# Compound growth with coarsening grain boundaries

A Cu$_6$Sn$_5$ layer separates a copper pad from liquid solder. Copper crosses the layer along grain boundaries and reacts with tin on the solder side. As the grains coarsen, the boundaries occupy a smaller share of the area, so growth slows for two reasons: the path gets longer and the channels get fewer. This page derives the resulting growth exponent.

## Premises and conventions

The coordinate $x$ runs from the pad ($x=0$) to the solder ($x=h$), and fluxes towards the solder are positive. The layer thickness is $h(t)$, the lateral grain size $d(t)$ and the boundary width $\delta$.

1. **Geometry.** The layer is one compound, made of columnar grains of equal height with square cross-section. The repeat distance, boundary included, is $d$. Boundaries run straight through the layer, and $\delta\ll d$.
2. **Transport.** Copper moves through the boundaries; transport through the grain interiors and transport of tin through the layer are set to zero. The temperature $T$ is uniform and constant.
3. **Composition.** The compound has a fixed composition. The number $c$ of Cu atoms per volume is the same in grains and boundaries.
4. **Driving force.** The chemical potential of Cu, $\mu$ per atom, is higher at the pad than at the solder by a constant $\Delta\mu>0$.
5. **Reaction.** The solder is saturated with copper. All copper that crosses the layer forms compound on the solder side, spread evenly over the grain tops, and reaction at the interfaces does not limit the rate.
6. **Coarsening.** The grain size obeys $d=Bt^m$ with constants $B>0$ and $0\le m<1$. Coarsening moves compound sideways without changing its total volume.

The origin of $t$ is set by premise 6: it is the time at which the coarsening law extrapolates to $d=0$ when $m>0$.

## Step 1: area fraction of the boundaries

One repeat cell has area $d^2$, of which the grain interior takes $(d-\delta)^2$. The boundary fraction is therefore

$$f=1-\left(1-\frac{\delta}{d}\right)^2=\frac{2\delta}{d}\left(1-\frac{\delta}{2d}\right).$$

For $\delta\ll d$ the leading term is $f=2\delta/d$.

## Step 2: flux through the layer

The boundary diffusion coefficient $D_b$, taken as constant, is defined by the flux law

$$j=-\frac{cD_b}{k_BT}\frac{d\mu}{dx}.$$

Because the composition is fixed, copper accumulates nowhere inside the layer. Hence $j$ does not depend on $x$, the gradient of $\mu$ is uniform, and $d\mu/dx=-\Delta\mu/h$. This gives

$$j=\frac{cD_b\,\Delta\mu}{k_BT\,h}.$$

Averaged over the whole layer area, the flux is $J=fj$.

## Step 3: growth law

Each arriving Cu atom creates a compound volume $1/c$. The thickness therefore grows at the rate $J/c$:

$$\frac{dh}{dt}=\frac{J}{c}=\frac{2\delta}{d}\,\frac{D_b\,\Delta\mu}{k_BT\,h}.$$

Multiplying by $h$ and collecting the constants gives

$$h\frac{dh}{dt}=\frac{K\delta}{d},\qquad K=\frac{2D_b\,\Delta\mu}{k_BT}.$$

With this convention $K$ has the unit of a diffusion coefficient and contains the geometric factor 2.

## Step 4: integration

Since $h\,dh/dt=\tfrac12\,d(h^2)/dt$, inserting $d=Bt^m$ yields

$$\frac{d(h^2)}{dt}=\frac{2\delta K}{B}\,t^{-m}.$$

Let the layer have thickness $h_0$ at a starting time $t_0>0$. Integration from $t_0$ to $t$ gives

$$h^2=h_0^2+A\left(t^{1-m}-t_0^{1-m}\right),\qquad A=\frac{2\delta K}{B(1-m)}.$$

The condition $m<1$ makes $t_0^{1-m}$ vanish as $t_0\to0$. Taking $h_0\to0$ and $t_0\to0$ leaves

$$\boxed{h=\left[\frac{2\delta K}{B(1-m)}\right]^{1/2}t^{(1-m)/2}}$$

The growth exponent is $n=(1-m)/2$. Two cases follow directly:

- For $m=0$ the grain size is constant, $d=B$, and $h=(2\delta Kt/d)^{1/2}$. This is parabolic growth.
- For $m=1/3$ the exponent is $n=1/3$, and $h=(3\delta K/B)^{1/2}t^{1/3}$.

A cube-root growth law thus follows from diffusion through the layer once the diffusion channels coarsen as $t^{1/3}$.

## Step 5: what a finite start does to the exponent

The limit $t_0\to0$ is a mathematical one, because $\delta\ll d$ fails when $d$ goes to zero. For a real starting time, write $C=h_0^2-At_0^{1-m}$, so that $h^2=At^{1-m}+C$. The slope in a double logarithmic plot is then

$$\frac{d\ln h}{d\ln t}=\frac{t}{2h^2}\frac{d(h^2)}{dt}=\frac{1-m}{2}\,\frac{1}{1+C/(At^{1-m})}.$$

A layer that starts thick ($C>0$) shows a slope below $(1-m)/2$; one that starts thin ($C<0$) shows a slope above it. In both cases $C/(At^{1-m})$ tends to zero at long times, since $m<1$, and the slope tends to $(1-m)/2$. "Negligible initial thickness" therefore means that both $h_0^2$ and $At_0^{1-m}$ are small compared with $At^{1-m}$.

## Step 6: grain shape

Dividing the boxed result by $d=Bt^m$ gives the aspect ratio

$$\frac{h}{d}=\frac{A^{1/2}}{B}\,t^{(1-3m)/2}.$$

For $m<1/3$ the grains become more slender with time, and for $m>1/3$ they become flatter. At $m=1/3$ the ratio is constant:

$$\frac{h}{d}=\left(\frac{3\delta K}{B^3}\right)^{1/2}.$$

Thickness and lateral size then grow in proportion, and the grains keep their shape.

## Numerical illustration: Cu$_6$Sn$_5$ under eutectic Sn-Pb

Consider a model Cu$_6$Sn$_5$ layer under liquid eutectic Sn-Pb at 210 °C, that is 483.15 K. All material parameters here are assumed, so the thicknesses belong to the model:

| Assumed quantity | Value |
|---|---|
| Boundary width $\delta$ | 0.5 nm |
| Boundary diffusion coefficient $D_b$ | 10⁻¹¹ m²/s |
| Potential drop $\Delta\mu$ | 0.05 eV per Cu atom |
| Coarsening exponent $m$ | 1/3 |
| Grain size $d_1$ at $t_1$ = 60 s | 1000 nm |

The transport constant is $K=2D_b\Delta\mu/(k_BT)$ = 2.40 × 10⁻¹¹ m²/s. The grain size fixes $B=d_1/t_1^{1/3}$, and the boxed result becomes

$$h=\left(\frac{3\delta Kt_1}{d_1}\right)^{1/2}\left(\frac{t}{t_1}\right)^{1/3}.$$

At 60 s the thickness is 1470 nm. At 480 s it is 2940 nm: eight times the time gives twice the thickness.

To isolate the effect of coarsening, freeze the grain size at $d_1$ from $t_1$ onwards. The growth law then integrates to

$$h^2(t)=h^2(t_1)+\frac{2\delta K}{d_1}(t-t_1),$$

which gives 3500 nm at 480 s. Coarsening after $t_1$ therefore reduces the thickness at that time by 16.0 percent.

Layer growth with continued coarsening is compared with growth at a grain size frozen at $d_1$ = 1000 nm from $t_1$ = 60 s onwards, at 483.15 K and with the other parameters as in the table. Both curves start from the same thickness at $t_1$, and the coarsening layer then falls further and further behind.

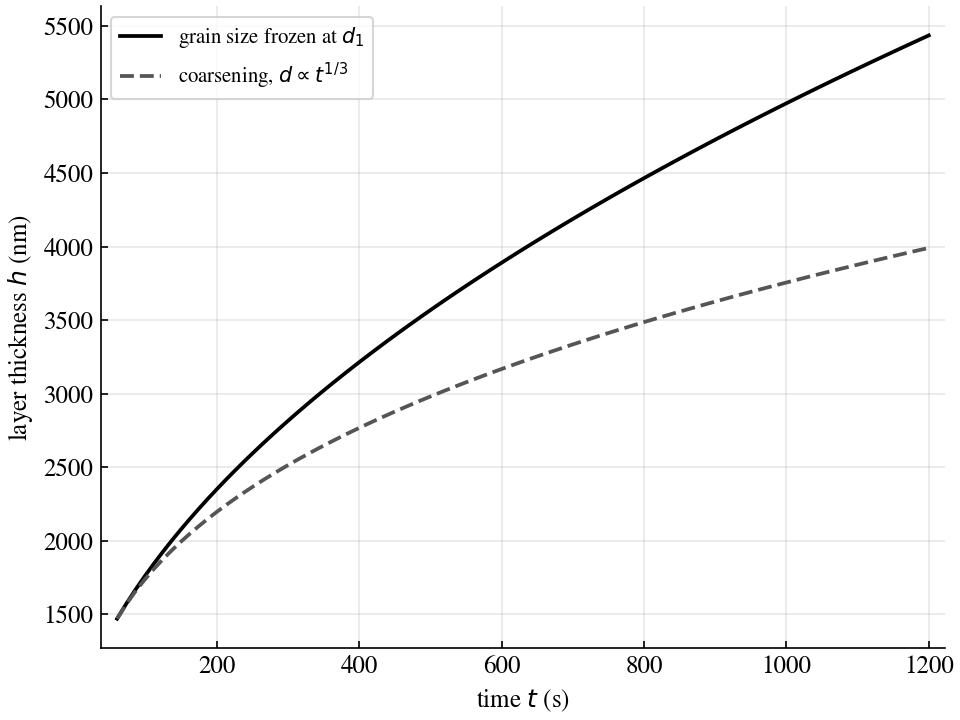

The finite start can be checked with the formula of Step 4. Assume an initial thickness $h_0$ = 50 nm at $t_0$ = 0.06 s. The coarsening law gives a grain size of 100 nm at that moment, and the correction factor in Step 1 changes the boundary fraction by 0.25 percent. The thickness at 60 s becomes 1460 nm, which is 0.44 percent below the value from the boxed formula.